# Cubic closing of the Liouvillian gap under boundary dissipation

A uniform chain of $L$ bosonic modes with hopping $t$, which loses particles at rate $\gamma$ from one end site, has the Liouvillian gap

$$\Delta=\frac{\pi^2\gamma t^2}{(t^2+\gamma^2/4)\,L^3}\,\bigl[1+O(1/L)\bigr] \tag{1}$$

as $L\to\infty$ at fixed $t,\gamma>0$. We derive (1) by reducing the Liouvillian to an $L\times L$ matrix, solving for the modes at the band edges, and proving that no other mode is slower. We then prove a second result, which allows interactions: if the Hamiltonian conserves a charge that is a sum of uniformly bounded on-site terms, and bounded jump operators act at the ends, an extensive change of that charge takes a time growing at least as $L$.

## 1. Premises and conventions

In Sections 1 to 6 we set $\hbar=1$, so that energies are angular frequencies. Time is written $\tau$, and a bar denotes complex conjugation.

**P1. Free chain.** There are $L\ge2$ sites with $[a_i,a_j^\dagger]=\delta_{ij}$ and open ends:

$$H=\omega_0\sum_{j=1}^{L}a_j^\dagger a_j-t\sum_{j=1}^{L-1}\bigl(a_j^\dagger a_{j+1}+a_{j+1}^\dagger a_j\bigr).$$

**P2. Markovian loss at one end.** The density matrix obeys the Lindblad equation

$$\dot\rho=\mathcal L\rho=-i[H,\rho]+\sum_\mu\Bigl(A_\mu\rho A_\mu^\dagger-\tfrac12\{A_\mu^\dagger A_\mu,\rho\}\Bigr) \tag{2}$$

with the single jump operator $A=\sqrt\gamma\,a_1$. There is no gain term, which corresponds to a bath at zero temperature. With this normalisation an isolated lossy site loses population at rate $\gamma$ and amplitude at rate $\gamma/2$.

**P3. State space.** States contain at most $N_{\max}$ particles, where $N_{\max}\ge1$ is finite but arbitrary. No term of (2) raises the particle number, so $\mathcal L$ acts within this finite-dimensional space.

The **gap** $\Delta$ is the smallest value of $-\operatorname{Re}\Lambda$ among the nonzero eigenvalues $\Lambda$ of $\mathcal L$. We measure the loss by the dimensionless ratio

$$g=\frac{\gamma}{2t}.$$

For any operator $O$, cyclicity of the trace turns (2) into

$$\frac{d\langle O\rangle}{d\tau}=\Bigl\langle i[H,O]+\tfrac12\sum_\mu\bigl(A_\mu^\dagger[O,A_\mu]+[A_\mu^\dagger,O]A_\mu\bigr)\Bigr\rangle. \tag{3}$$

Expanding the two commutators in the sum returns $A_\mu^\dagger OA_\mu-\tfrac12\{A_\mu^\dagger A_\mu,O\}$, the adjoint of the dissipator in (2).

## 2. From the Liouvillian to an $L\times L$ matrix

### Amplitudes

Put $O=a_j$ in (3). The Hamiltonian contributes $-i\omega_0a_j+it(a_{j-1}+a_{j+1})$, with $a_0=a_{L+1}=0$. Since $[a_j,a_1]=0$ and $[a_1^\dagger,a_j]=-\delta_{j1}$, the dissipator contributes $-\tfrac{\gamma}{2}\delta_{j1}a_1$. The vector of amplitudes therefore obeys

$$i\frac{d\langle a\rangle}{d\tau}=(\omega_0+h)\langle a\rangle,\qquad h_{ij}=-t(\delta_{i,j+1}+\delta_{i+1,j})-\frac{i\gamma}{2}\delta_{i1}\delta_{j1}. \tag{4}$$

Let $E_\alpha$, with $\alpha=1,\dots,L$, be the eigenvalues of $h$ counted with multiplicity. The **amplitude decay rate** of mode $\alpha$ is $\kappa_\alpha=-\operatorname{Im}E_\alpha$.

### Every mode decays

Multiply $h\psi=E\psi$ from the left by $\psi^\dagger$ and take the imaginary part. The hopping part is Hermitian and drops out, leaving

$$\kappa=\frac{\gamma}{2}\,\frac{|\psi_1|^2}{\sum_j|\psi_j|^2}. \tag{5}$$

If $\psi_1$ vanished, the first row of the eigenvalue equation would give $\psi_2=0$, the second row $\psi_3=0$, and so on to $\psi=0$. Hence $\kappa_\alpha>0$ for every mode.

### The many-body spectrum

Define $H_{\rm eff}=H-\tfrac{i\gamma}{2}a_1^\dagger a_1=\sum_{ij}(\omega_0\delta_{ij}+h_{ij})a_i^\dagger a_j$ and split the Liouvillian into two parts:

$$\mathcal L\rho=-i\bigl(H_{\rm eff}\rho-\rho H_{\rm eff}^\dagger\bigr)+\gamma\,a_1\rho a_1^\dagger.$$

Label the blocks of $\rho$ by the particle numbers $(N,N')$ of ket and bra. The first part preserves this label, and the second maps $(N,N')$ to $(N-1,N'-1)$. So $\mathcal L$ is block triangular, and its eigenvalues are those of the first part.

By Schur's theorem, a unitary change of modes makes $h$ upper triangular with the $E_\alpha$ on the diagonal, whether or not $h$ is diagonalisable. In these modes each off-diagonal term of $H_{\rm eff}$ moves a particle to a mode of lower index. Ordering the occupation states by the sum of the mode indices of their particles makes $H_{\rm eff}$ triangular, with eigenvalues $\sum_\alpha m_\alpha(\omega_0+E_\alpha)$ for occupations $m_\alpha=0,1,2,\dots$

Left and right multiplication act on separate factors of the operator space, so their eigenvalues add:

$$\Lambda=-i\sum_\alpha m_\alpha(\omega_0+E_\alpha)+i\sum_\alpha m'_\alpha(\omega_0+\bar E_\alpha),\qquad -\operatorname{Re}\Lambda=\sum_\alpha(m_\alpha+m'_\alpha)\,\kappa_\alpha. \tag{6}$$

Because all $\kappa_\alpha$ are positive, $\Lambda=0$ requires all occupations to vanish, and the vacuum is the unique steady state. The smallest nonzero rate has a single occupation equal to one:

$$\Delta=\min_\alpha\kappa_\alpha. \tag{7}$$

This rate belongs to a coherence between the vacuum and a one-particle state. In the blocks with $N=N'$, which determine the populations, a decaying eigenoperator needs at least one particle on each side, and the smallest rate is $2\Delta$.

## 3. The quantisation condition

Any complex number $E$ can be written as

$$E=-2t\cos k,\qquad k=p-i\eta,\qquad 0\le p\le\pi,$$

with $\eta$ real. From $\cos(p-i\eta)=\cos p\cosh\eta+i\sin p\sinh\eta$ we get

$$\kappa=2t\sin p\,\sinh\eta. \tag{8}$$

For an eigenvalue, $\kappa>0$ then forces $0<p<\pi$ and $\eta>0$. In particular $\sin k\neq0$.

Rows $2$ to $L$ of $h\psi=E\psi$ read $-t(\psi_{j-1}+\psi_{j+1})=E\psi_j$, with $\psi_{L+1}=0$. This recursion fixes the whole vector once $\psi_L$ is chosen. Its solution, up to normalisation, is

$$\psi_j=\sin\bigl[k(L+1-j)\bigr],$$

as follows from $\sin(x+k)+\sin(x-k)=2\cos k\sin x$. The same expression defines an auxiliary value $\psi_0$ for which $-t(\psi_0+\psi_2)=E\psi_1$. The actual first row is $-t\psi_2-\tfrac{i\gamma}{2}\psi_1=E\psi_1$. The two agree if and only if $\psi_0=ig\,\psi_1$, that is,

$$\sin\bigl[k(L+1)\bigr]=ig\,\sin(kL). \tag{9}$$

The spectrum has a mirror symmetry. The matrix $S=\operatorname{diag}\bigl((-1)^j\bigr)$ reverses the sign of the hopping and leaves the loss unchanged, so $ShS=-\bar h$. Thus $-\bar E$ is an eigenvalue whenever $E$ is. This maps $p$ to $\pi-p$ at the same $\eta$ and the same $\kappa$, so it suffices to study $p\le\pi/2$.

## 4. The band-edge modes

### Locating the roots

Near the lower band edge, use the scaled variable $z=kL$. Condition (9) becomes

$$\sin(z+z/L)-ig\sin z=0.$$

On any fixed disc around the origin, the left side converges uniformly to $(1-ig)\sin z$ as $L\to\infty$. This limit has simple zeros at $z=n\pi$ and no others. Choose a disc whose boundary avoids these zeros. By Hurwitz's theorem, for large $L$ the equation has one root near each $n\pi$ in the disc and no further roots there.

The root near the origin is $z=0$ itself, which is excluded because $\sin k\ne0$. The roots with negative $n$ lie outside the range $p>0$. The band-edge modes are therefore labelled by $n=1,2,\dots$, with $k_nL\to n\pi$.

### Expanding at fixed $n$

Write $\sin[k(L+1)]=\sin kL\cos k+\cos kL\sin k$ in (9). This gives $\tan kL=-\sin k/(\cos k-ig)$. Since $k_nL-n\pi$ tends to zero, we invert with the principal branch:

$$k_nL=n\pi-\arctan\frac{\sin k_n}{\cos k_n-ig}. \tag{10}$$

The arctangent term is an odd function of $k$, analytic at $k=0$. It equals $bk+O(k^3)$, where

$$b=\frac{1}{1-ig}=\frac{1+ig}{1+g^2}.$$

With $k_n=O(1/L)$, equation (10) becomes $k_n(L+b)=n\pi+O(L^{-3})$, so

$$k_n=\frac{n\pi}{L+b}+O(L^{-4}). \tag{11}$$

Now insert (11) into $E=-2t+tk^2-tk^4/12+\dots$ The quartic term is real at order $L^{-4}$, so it and all higher terms contribute to $\operatorname{Im}E$ at order $L^{-5}$ or beyond. The remainder in (11) also enters at order $L^{-5}$. For the quadratic term we use

$$\frac{1}{(L+b)^2}=\frac1{L^2}-\frac{2b}{L^3}+\frac{3b^2}{L^4}+O(L^{-5}),$$

together with $\operatorname{Im}b=g/(1+g^2)$ and $\operatorname{Im}(b^2)=2g/(1+g^2)^2$. Taking minus the imaginary part and substituting $2tg=\gamma$ gives

$$\kappa_n=\frac{n^2\pi^2\gamma}{(1+g^2)L^3}\left[1-\frac{3}{(1+g^2)L}+O(L^{-2})\right]. \tag{12}$$

By the mirror symmetry, each of these rates occurs a second time at the upper band edge.

### Where the three powers come from

Equation (5) separates the factors in (12). The amplitude on the lossy site is $\psi_1=\sin k_nL$, which by (10) equals $(-1)^{n+1}bk_n$ at leading order. Hence, at leading order,

$$|\psi_1|^2=\frac{n^2\pi^2}{(1+g^2)L^2},\qquad \sum_j|\psi_j|^2=\frac L2.$$

Inserting these in (5) reproduces the prefactor of (12). Two powers of $1/L$ arise because the standing wave has an amplitude of order $1/L$ at the lossy end. The third comes from normalising a mode that extends over $L$ sites.

## 5. No other mode is slower

Equation (12) describes roots with $kL$ bounded. To identify $\kappa_1$ with the gap, we need inequalities that hold for every mode.

Writing the sines in (9) as exponentials gives

$$e^{2ikL}\bigl(e^{ik}-ig\bigr)=e^{-ik}-ig.$$

With $k=p-i\eta$, the squared modulus of this equation is

$$e^{4\eta L}\bigl(e^{2\eta}+g^2-2ge^{\eta}\sin p\bigr)=e^{-2\eta}+g^2+2ge^{-\eta}\sin p.$$

Multiply by $e^{-2\eta L}/2$, collect the terms in $\sin p$, and set $M=2L+1$:

$$2g\sin p\,\cosh M\eta=\sinh(M\eta+\eta)+g^2\sinh(M\eta-\eta). \tag{13}$$

Because $\eta>0$, the right side exceeds $\sinh M\eta$. This gives our first inequality,

$$\tanh M\eta<2g\sin p. \tag{14}$$

For the second, apply the addition theorem to (13) and divide by $\cosh M\eta$:

$$2g\sin p=(1+g^2)\tanh M\eta\,\cosh\eta+(1-g^2)\sinh\eta.$$

The hyperbolic tangent vanishes at zero and is concave for positive argument, so $\tanh M\eta\le M\tanh\eta$. The right side is therefore at most $2[(1+g^2)L+1]\sinh\eta$. Combining this lower bound on $\sinh\eta$ with (8) yields

$$\kappa\ge\frac{\gamma\sin^2p}{(1+g^2)L+1}. \tag{15}$$

Modes whose $p$ stays away from $0$ and $\pi$ thus have rates of at least a constant times $1/L$.

Now fix a constant $K>\pi^2\gamma/(1+g^2)$. By (12), for large $L$ the slowest mode satisfies $\kappa\le K/L^3$. Take any mode that meets this condition, with $p\le\pi/2$.

1. Inequality (15) gives $\sin^2p\le K(2+g^2)/(\gamma L^2)$. Since $\sin p\ge2p/\pi$ in this range, $pL$ is bounded independently of $L$.
2. Inequality (14) then shows that $\tanh M\eta\to0$, so $\eta L$ is bounded as well.
3. Therefore $z=kL$ lies in a fixed disc. By Section 4 the mode is one of finitely many band-edge modes, and by (12) the slowest of these has $n=1$.

So $\Delta=\kappa_1$ for all sufficiently large $L$. Substituting $1/(1+g^2)=t^2/(t^2+\gamma^2/4)$ in (12) proves (1) under P1 to P3.

The leading term can also be written as

$$\Delta\simeq\frac{2\pi^2t}{L^3}\,\frac{g}{1+g^2}.$$

It is unchanged under $g\to1/g$. Since $1+g^2\ge2g$, it reaches its maximum $\pi^2t/L^3$ at $\gamma=2t$. Raising the loss beyond this value lowers the leading term, because the weight $|\psi_1|^2\propto1/(1+g^2)$ then falls faster than $\gamma$ grows.

The rate peaks near $g=1$ and falls off for both weaker and stronger loss, as the plot of $\kappa_1L^3/(\pi^2t)$ against $g$ shows. The leading term is symmetric on the logarithmic axis, while the first correction in (12), drawn for $L$ = 25 and 100, lowers it by a larger fraction on the side of weak loss. The two points are the solutions of (10) for these lengths at $g$ = 0.569, the value for the circuit of Section 7.

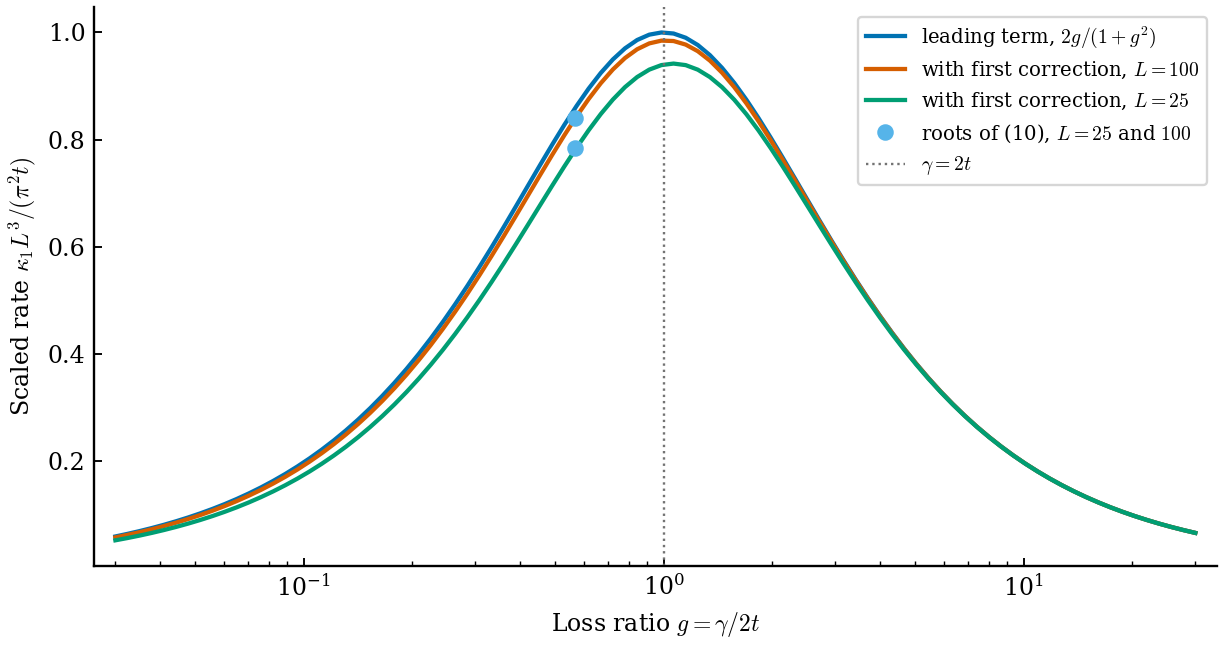

## 6. A linear bound on the relaxation time

### Chains with bounded boundary jumps

In this subsection we replace P1 to P3 by the following premises, keeping the Lindblad form (2).

**B1.** Each site has a finite-dimensional Hilbert space. The charge is $Q=\sum_jq_j$, with Hermitian on-site terms whose operator norms obey $\|q_j\|\le q_*$.

**B2.** The Hamiltonian conserves the charge, $[H,Q]=0$. It may contain interactions and disorder.

**B3.** Each jump operator $A_\mu$ acts on at most $r$ sites at an end of the chain. The constants $r$, $q_*$ and $\sum_\mu\|A_\mu\|^2$ do not depend on $L$.

Put $O=Q$ in (3). The Hamiltonian term vanishes by B2. Every $q_j$ outside the support of $A_\mu$ commutes with $A_\mu$, so at most $r$ terms survive in the commutator, and

$$\|[Q,A_\mu]\|\le2rq_*\|A_\mu\|.$$

The same bound holds for $[A_\mu^\dagger,Q]$. An expectation value is bounded by the operator norm, and the norm of a product by the product of the norms. The current through the boundaries therefore satisfies

$$\left|\frac{d\langle Q\rangle}{d\tau}\right|\le J_{\max}=2rq_*\sum_\mu\|A_\mu\|^2 \tag{16}$$

in every state, with $J_{\max}$ independent of $L$. The factor $2$ cannot be lowered: a spin with Pauli matrix $q_1=\sigma^z$ and jump operator $A=\sqrt\gamma\,\sigma^-$ attains the bound in its up state.

Integrating (16) shows that a change of $\langle Q\rangle$ by $\nu L$, with $\nu>0$ fixed, requires

$$\tau\ge\frac{\nu L}{J_{\max}}. \tag{17}$$

The bound carries over to the state itself. Suppose the initial charge differs by $\nu L$ from its value in a steady state $\rho_{\rm ss}$. At time $\tau$ the difference is still at least $\nu L-J_{\max}\tau$. It is also at most $\|Q\|\,\|\rho(\tau)-\rho_{\rm ss}\|_1$, where $\|\cdot\|_1$ is the trace norm and $\|Q\|\le q_*L$. Hence

$$\|\rho(\tau)-\rho_{\rm ss}\|_1\ge\frac{\nu}{q_*}-\frac{J_{\max}\tau}{q_*L}.$$

Reaching any fixed distance smaller than $\nu/q_*$ takes a time that grows at least linearly in $L$.

### The bosonic chain

The norm of $a_1$ grows with $N_{\max}$, so an extensively filled bosonic chain does not meet B3. We bound its current through the occupations instead. Return to P1 to P3 and define $G_{ij}=\langle a_j^\dagger a_i\rangle$. In (3), the dissipator contributes $-\tfrac{\gamma}{2}(\delta_{i1}+\delta_{j1})G_{ij}$, and the full equation is

$$\dot G=-i(hG-Gh^\dagger),\qquad G(\tau)=U\,G(0)\,U^\dagger,\qquad U=e^{-ih\tau}.$$

Start with $n_0$ particles on every site, so that $G(0)$ is $n_0$ times the identity. Any solution of $i\dot\psi=h\psi$ obeys $d\|\psi\|^2/d\tau=-\gamma|\psi_1|^2\le0$. Thus $\|U\|\le1$ and $G_{11}\le n_0$. The mean particle number $\langle N\rangle=\operatorname{tr}G$ then falls at the rate $\gamma G_{11}\le\gamma n_0$.

A second bound follows from Schur's inequality, which states that $\operatorname{tr}UU^\dagger$ is at least the sum of the squared moduli of the eigenvalues of $U$. Here that sum is $\sum_\alpha e^{-2\kappa_\alpha\tau}$. For large $L$ the $n=1$ mode has $p<\pi/2$ and is therefore distinct from its mirror partner. Keeping these two terms, we obtain for large $L$ the pair of bounds

$$\frac{\langle N\rangle}{n_0}\ge L-\gamma\tau,\qquad \frac{\langle N\rangle}{n_0}\ge2e^{-2\kappa_1\tau}. \tag{18}$$

Removing half of the particles takes at least $L/(2\gamma)$, which is linear in $L$. Reducing the total to $n_0$, the initial content of one site, takes at least $\ln2/(2\kappa_1)$, which grows as $L^3$.

## 7. Illustration: a Josephson resonator chain terminated by a resistor

Consider a model circuit with $L$ nodes. Each node is connected to ground by a capacitance $C$ and a Josephson junction of critical current $I_c$. We treat each junction as a linear inductor, $\ell_J=\hbar/(2eI_c)$. Neighbouring nodes are joined by inductors $\ell_c$, and each end node is tied to ground by one more $\ell_c$. A resistor $R$ connects node 1 to ground.

For the node fluxes $\phi_j$, with $\phi_0=\phi_{L+1}=0$, Kirchhoff's current law reads

$$C\ddot\phi_j+\frac{\delta_{j1}}{R}\dot\phi_1+\frac{\phi_j}{\ell_J}+\frac{2\phi_j-\phi_{j-1}-\phi_{j+1}}{\ell_c}=0.$$

Insert $\phi_j\propto e^{-i\omega\tau}$ and divide by $2\omega_0C$:

$$\frac{\omega^2-\omega_0^2}{2\omega_0}\,\phi_j=-t(\phi_{j-1}+\phi_{j+1})-\frac{i\gamma}{2}\frac{\omega}{\omega_0}\delta_{j1}\phi_1, \tag{19}$$

where

$$\omega_0^2=\frac1C\left(\frac1{\ell_J}+\frac2{\ell_c}\right),\qquad t=\frac{1}{2\omega_0\ell_cC},\qquad \gamma=\frac1{RC}.$$

We make the rotating-wave approximation: put $\omega=\omega_0+E$ and keep the leading order in $E/\omega_0$ on each side. Equation (19) then becomes $h\phi=E\phi$, with $h$ from (4). As the quantum model we take P1 to P3 with these parameters, treating the resistor as a Markovian bath at zero temperature. The loss ratio is $g=\omega_0\ell_c/R$.

The assumed parameters of the model are $C$ = 40 pF, $I_c$ = 10 µA, $\ell_c$ = 1 nH and $R$ = 50 Ω. They give $\ell_J$ = 0.0329 nH, $\omega_0/2\pi$ = 4.53 GHz, $t/2\pi$ = 69.9 MHz, $\gamma/2\pi$ = 79.6 MHz and $g$ = 0.569.

The table compares the leading term of (1) with the rate $\kappa_1$ found by solving (10) for $n=1$, iterating from the value (11). The last column is the ratio predicted by the first correction in (12).

| $L$ | $\kappa_1$ from (10), ms⁻¹ | Leading term of (1), ms⁻¹ | Ratio | $1-3/[(1+g^2)L]$ |
|---|---|---|---|---|
| 25 | 218 | 239 | 0.913 | 0.909 |
| 50 | 28.5 | 29.8 | 0.956 | 0.955 |
| 100 | 3.64 | 3.73 | 0.978 | 0.977 |
| 200 | 0.461 | 0.466 | 0.989 | 0.989 |

Doubling the length from 100 to 200 nodes divides $\kappa_1$ by 7.91, against the limiting factor $8$.

Now take the chain of 100 nodes. The unreduced circuit equation (19) also leads to (10), with $g$ replaced by $g\omega/\omega_0$ and $\omega^2=\omega_0^2-4\omega_0t\cos k$. Its $n=1$ root has $-\operatorname{Im}\omega$ = 3.70 ms⁻¹, so the rotating-wave value differs from it by 1.5 percent.

The band-edge amplitude of this chain has the lifetime $1/\kappa_1$ = 274 µs, compared with $2/\gamma$ = 4 ns for a single resonator shunted by the same resistor. By (18), a uniformly filled chain needs at least 100 ns to lose half of its photons, and at least 95.1 µs to come down to the initial content of one site. The leading term of the gap is largest for the termination $R=\omega_0\ell_c$ = 28.5 Ω, where it equals $\pi^2t/L^3$ = 4.34 ms⁻¹.